\section*{Why does my Arrhenius plot of a tunnel current return the wrong barrier height?}

I am modelling electron injection from TiN through an Al$_2$O$_3$ blocking layer in a charge-trap cell. The barrier height $\phi$ = 3 eV and the tunnelling mass $m$ = 0.3 electron masses are assumed, so the numbers below belong to the model. The oxide field is $F$ = 0.8 V/nm and the oxide is 10 nm thick. I hold $\phi$, $m$ and $F$ fixed while the temperature changes.

I integrate the current numerically over normal energies from $\phi$ below to $\phi$ above the Fermi level of the electrode, with the WKB transmission of a triangular barrier. The current at 450 K is 1.182 times the current at 350 K.

\textbf{My attempt, which is wrong.} I write the current as
\begin{equation}
J(T)=A\,e^{-E_a/kT},
\end{equation}
with constant $A$, and take the slope between the two temperatures:
\begin{equation}
E_a=\frac{\ln\left[J(T_2)/J(T_1)\right]}{1/kT_1-1/kT_2}.
\end{equation}
This gives $E_a$ = 22.7 meV. An electron has to get past the barrier, so I set
\begin{equation}
\phi=E_a
\end{equation}
and conclude that the barrier is 22.7 meV high. But I put in 3 eV. Which line is at fault, and what does the slope mean?

\section*{Answer}

\textbf{The symptom.} Besides missing the input, your ``barrier height'' depends on the temperatures chosen. Repeat the same integration and fit between 250 K and 350 K, and the slope is 9.00 meV, less than half of your value. The barrier in the model did not change, so the slope cannot be its height.

\textbf{The faulty line.} It is $\phi=E_a$. Your second equation is a legitimate definition of a mean logarithmic slope. The third would follow if the current were proportional to $e^{-\phi/kT}$ with a constant prefactor. In the tunnel current, however, $\phi$ stands in the transmission, which does not contain $T$, and $T$ stands in the supply of electrons, which does not contain $\phi$. The slope comes from the product of the two under the integral, so that integral has to be done.

\textbf{The mended derivation.} Let $\varepsilon$ be the energy of motion normal to the interface, measured from the Fermi level, and let $q>0$ be the elementary charge. The premises are a parabolic, isotropic electrode band of mass $M$, a transmission $D$ that depends on $\varepsilon$ alone, no return current and no image force. Summing over both spins and over the transverse momenta gives
\begin{equation}
J(T)=\frac{qM}{2\pi^2\hbar^3}\int D(\varepsilon)\,kT\ln\left(1+e^{-\varepsilon/kT}\right)d\varepsilon .
\end{equation}

At distance $z$ into the oxide, the barrier stands $\phi-\varepsilon-qFz$ above the electron. The WKB exponent is therefore
\begin{equation}
\ln D=-\frac{2}{\hbar}\int_0^{(\phi-\varepsilon)/qF}\sqrt{2m(\phi-\varepsilon-qFz)}\,dz
=-\frac{4\sqrt{2m}\,(\phi-\varepsilon)^{3/2}}{3\hbar qF}.
\end{equation}
Now linearise it about the Fermi level:
\begin{equation}
\ln D\simeq -B+c\,\varepsilon,\qquad
B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF},\qquad
c=\frac{2\sqrt{2m\phi}}{\hbar qF}.
\end{equation}
With this form, extend the energy integral to $\pm\infty$. The derivative of $kT\ln(1+e^{-\varepsilon/kT})$ is minus the Fermi function, so integration by parts gives
\begin{equation}
\int_{-\infty}^{\infty}e^{c\varepsilon}\,kT\ln\left(1+e^{-\varepsilon/kT}\right)d\varepsilon
=\frac{1}{c}\int_{-\infty}^{\infty}\frac{e^{c\varepsilon}}{1+e^{\varepsilon/kT}}\,d\varepsilon .
\end{equation}
The boundary term at the upper end behaves as $e^{(c-1/kT)\varepsilon}$. It vanishes, and the integral converges, when $ckT<1$.

Put $a=ckT$ and $t=e^{\varepsilon/kT}/(1+e^{\varepsilon/kT})$. The remaining integral becomes a beta function:
\begin{equation}
kT\int_0^1 t^{a-1}(1-t)^{-a}\,dt
=kT\,\Gamma(a)\Gamma(1-a)
=\frac{\pi kT}{\sin(\pi ckT)} .
\end{equation}
Hence $J(T)$ is proportional to $\pi kT/[c\sin(\pi ckT)]$. As $T\to0$ this factor tends to $1/c^2$, and dividing by that limit gives
\begin{equation}
\boxed{\frac{J(T)}{J(0)}=\frac{\pi ckT}{\sin(\pi ckT)},\qquad 0<ckT<1.}
\end{equation}

\textbf{What your slope measures.} Write $x=\pi ckT$ and differentiate with respect to $1/kT$:
\begin{equation}
E_a(T)=-\frac{d\ln J}{d(1/kT)}=kT\left(1-x\cot x\right).
\end{equation}
For small $x$, $x\cot x=1-x^2/3+\dots$, so
\begin{equation}
E_a(T)\to\frac{\pi^2c^2(kT)^3}{3}\qquad (T\to0).
\end{equation}
The apparent activation energy falls to zero as $T^3$ while $\phi$ stays fixed. That is why your fitted value shrank at the lower temperatures.

The apparent activation energy climbs ever more steeply with temperature, although the barrier is held at 3 eV, the tunnelling mass at 0.3 electron masses and the field at 0.8 V/nm. The plot compares $E_a(T)=kT(1-x\cot x)$ with its $T^3$ limit, which falls increasingly short as the electrode warms. The points are the two fitted slopes from the numerical currents, each placed at the mean of its two temperatures, and they lie close to the full curve.

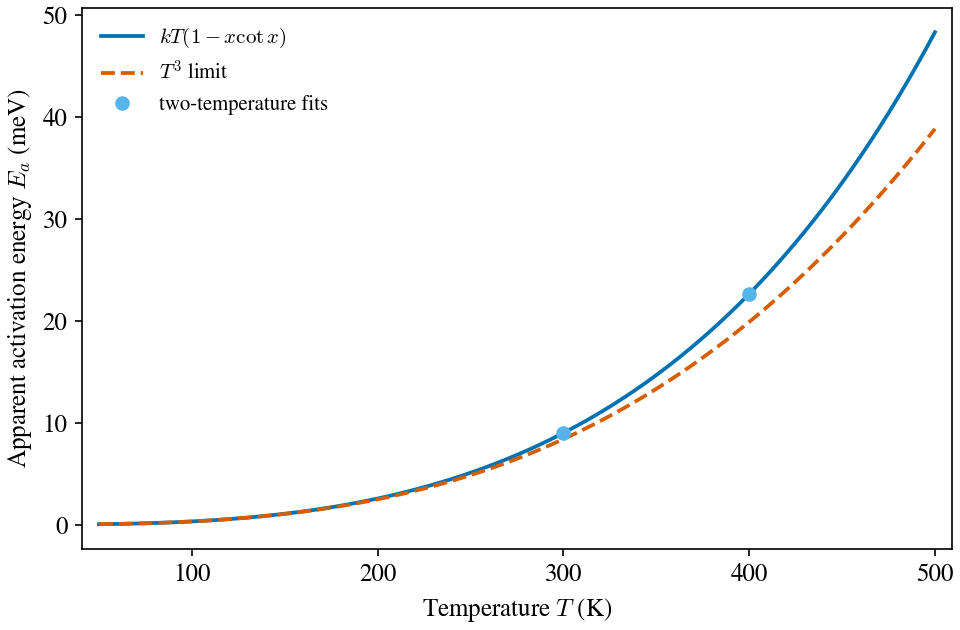

\textbf{Size of the error at 400 K.} In your model:

\begin{tabular}{ll}
$c$ & 12.2 eV$^{-1}$\\
$ckT$ & 0.419\\
$J(T)/J(0)$, boxed formula & 1.36\\
$J(T)/J(0)$, exponent not linearised & 1.37\\
$E_a(T)$ & 22.6 meV\\
Barrier height put in & 3 eV
\end{tabular}

The fourth line is the numerical integral over your energy range. Reading $E_a$ as the barrier height makes it too small by 2.98 eV, a factor of 132. Inserted into $e^{-B}$, the false height would raise the transmission at the Fermi level by 10.5 orders of magnitude.

\textbf{Getting the barrier from your two currents.} The ratio still contains $\phi$, through $c$:
\begin{equation}
\frac{J(T_2)}{J(T_1)}=\frac{T_2\sin(\pi ckT_1)}{T_1\sin(\pi ckT_2)} .
\end{equation}
For $T_2>T_1$ the right side rises with $c$, because $x\cot x$ decreases on $0<x<\pi$. There is thus at most one solution with $ckT_2<1$. Once $c$ is found, the barrier follows from
\begin{equation}
\phi=\frac{(\hbar qFc)^2}{8m}.
\end{equation}
Your ratio gives $c$ = 12.2 eV$^{-1}$ and $\phi$ = 3.04 eV, within five per cent of the height you put in. This step needs $m$ and $F$ as inputs; the ratio of the two currents at one field fixes $c$, and with it the product $m\phi$, not $\phi$ and $m$ separately.